# How the terminal nitride thickness responds to the beam

Dear colleague,

A 500 eV N₂⁺ beam nitrides Si(100) at room temperature and sputters the nitride at the same time. Growth slows as the film thickens while removal continues, so the thickness levels off. The question is this: **if one condition of the run is changed and the others are held, does the film become thicker or thinner, by how much, and how fast does it settle?**

Four changes are considered, each starting from the same reference run:

- **A.** The ion current density is doubled.
- **B.** The sputter yield rises from 0.2 to 0.3.
- **C.** The fraction of nitrogen that binds at a bare surface is halved.
- **D.** The beam energy rises from 500 eV to 600 eV.

## The model

Let $x$ be the film thickness, $j$ the ion current density, $q$ the elementary charge and $n$ the number of bound nitrogen atoms per volume of film. The film is uniform and has a fixed composition. Each singly charged ion brings two nitrogen atoms. At a bare surface a fraction $\eta$ of them binds; under a film of thickness $x$ this fraction is $\eta\,e^{-x/L}$, with $L$ the attenuation length. Each ion also removes $Y$ bound nitrogen atoms, together with the matching silicon. Counting bound nitrogen gives

$$\frac{dx}{dt}=v_0e^{-x/L}-s,\qquad v_0=\frac{2\eta j}{qn},\qquad s=\frac{Yj}{qn}.$$

The premises are constant parameters during a run, $x(0)=0$ and $v_0>s$.

Put $u=e^{x/L}$. Then $du/dt=(u/L)\,dx/dt$, and the equation becomes linear:

$$\frac{du}{dt}=\frac{v_0-su}{L}.$$

The difference $u-v_0/s$ therefore decays at the rate $s/L$. Since $u(0)=1$,

$$e^{x/L}=\frac{v_0}{s}-\left(\frac{v_0}{s}-1\right)e^{-t/\tau},\qquad \tau=\frac{L}{s}=\frac{qnL}{Yj}.$$

At long times the thickness tends to

$$x_\infty=L\ln\frac{v_0}{s}=L\ln\frac{2\eta}{Y}.$$

The time $\tau$ describes the exponential approach of $u$ at all times. For the thickness itself, expanding the logarithm at late times gives

$$x_\infty-x\simeq L\left(1-\frac{s}{v_0}\right)e^{-t/\tau},$$

so the last part of the approach has the same time constant.

## Reasoning first

**A. More current.** Growth and sputtering both scale with $j$, so their balance point stays where it was: $x_\infty$ does not change. Since $x$ depends on $j$ and $t$ through the product $jt$, doubling the current halves $\tau$. A run stopped early gives a thicker film, because it has moved further along the same rising curve.

**B. More sputtering.** A larger $Y$ lowers $dx/dt$ at every thickness. The film is thinner at every time after the start, and its final thickness is lower. Yet it settles sooner, because $\tau$ varies as $1/Y$.

**C. Less binding.** A smaller $\eta$ also lowers $dx/dt$ at every thickness, so the film is again thinner throughout. This time $\tau$ stays the same, because it does not contain $\eta$.

**D. More energy.** Here I assume that $L$ varies as the energy $E$, that $Y$ varies as $E^{1/2}$, and that $\eta$ is fixed. Deeper reach favours a thicker film, and stronger sputtering a thinner one. Differentiating $x_\infty$ decides between them:

$$\frac{d\ln x_\infty}{d\ln E}=1-\frac{1}{2\ln(v_0/s)}.$$

The terminal thickness rises with energy as long as $\ln(v_0/s)>1/2$. This logarithm falls as the energy rises, so it is enough to check the upper energy, where it is 1.99. The final film is thus thicker. It also settles more slowly, since $\tau$ varies as $L/Y$, that is, as $E^{1/2}$.

For an early stop in case D, these arguments leave the sign open. The initial rate $v_0-s$ is lower at the higher energy, while the final thickness is greater. The full time law has to decide.

## Then the calculation

The reference run has a current density of 0.1 A/m² and is also inspected at 300 s. The model parameters are assumed: $L=$ 1.5 nm, $\eta=$ 0.8, $Y=$ 0.2 and $n=$ 5 × 10²² cm⁻³. They give $v_0=$ 0.0200 nm/s and $s=$ 0.00250 nm/s, so $v_0/s=$ 8. The numbers below are results of this model.

| Run | $x_\infty$ (nm) | $\tau$ (s) | $x$ at inspection (nm) |
|---|---:|---:|---:|
| Reference | 3.12 | 601 | 1.98 |
| A: current doubled | 3.12 | 300 | 2.54 |
| B: yield raised | 2.51 | 401 | 1.78 |
| C: binding halved | 2.08 | 601 | 1.17 |
| D: energy raised | 3.58 | 658 | 2.15 |

The changes in terminal thickness follow directly from the logarithm.

For **B**, with $Y'$ the new yield,

$$\Delta x_\infty=-L\ln\frac{Y'}{Y},$$

which is a loss of 0.608 nm.

For **C**, the loss is $L\ln2=$ 1.04 nm. For a given $L$, neither loss depends on how thick the reference film was, provided that $v_0>s$ still holds after the change.

For **D**, let $r$ be the ratio of the new energy to the old. Then

$$x_\infty'=rL\left(\ln\frac{v_0}{s}-\frac12\ln r\right),$$

where $L$, $v_0$ and $s$ are the reference values. The gain is 0.460 nm, or 14.7 %. At inspection the film is already 0.170 nm thicker than the reference, which settles the sign for a stop at 300 s.

How does each change alter the film's path to its terminal thickness? The thickness is plotted against time for all five runs, with the reference values $j=$ 0.1 A/m², $L=$ 1.5 nm, $\eta=$ 0.8, $Y=$ 0.2 and $n=$ 5 × 10²² cm⁻³ kept except where the named change alters them. Curve A rises sooner but joins the reference at late times, whereas B and C level off below it and D above it.

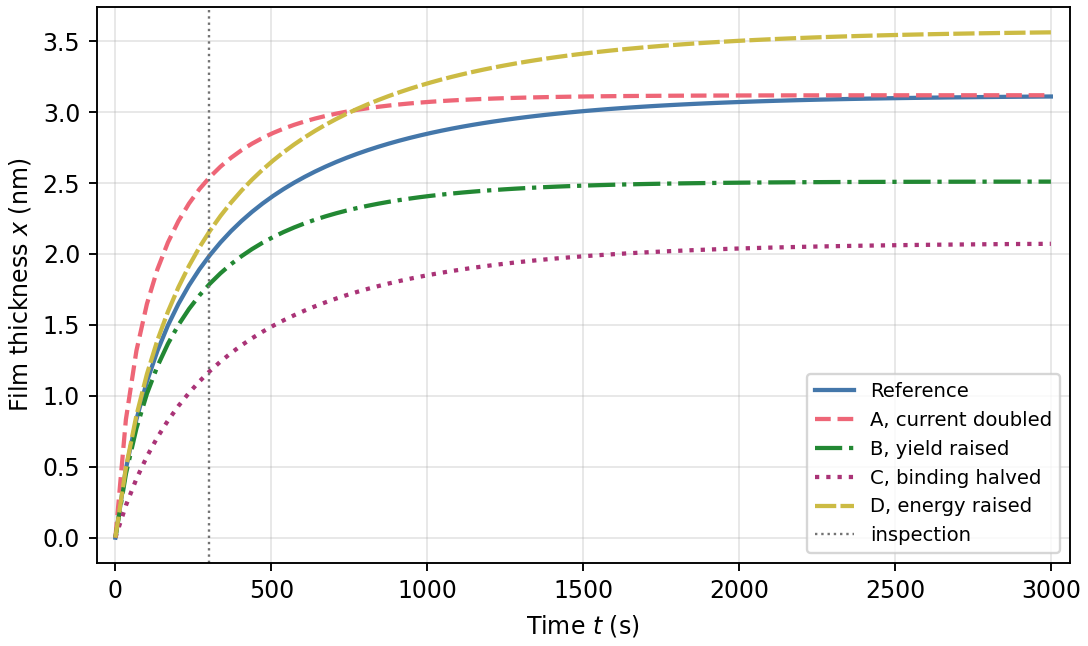

## What this lets you distinguish

Suppose a later run levels off thinner by $L\ln2$, with $L$ and $j$ unchanged. Halved binding explains it, but so does a doubled sputter yield: $x_\infty$ contains $\eta$ and $Y$ through their ratio. The final thickness cannot separate the two causes. The settling time can: it is unchanged if binding has halved, and half as long if the yield has doubled.

The current offers a second test. If doubling $j$ shifts the final thickness, at least one premise of the model has failed, such as $\eta$, $Y$ or $L$ being independent of current. If it shifts the thickness at inspection alone, that agrees with the model: the film had not yet reached its balance.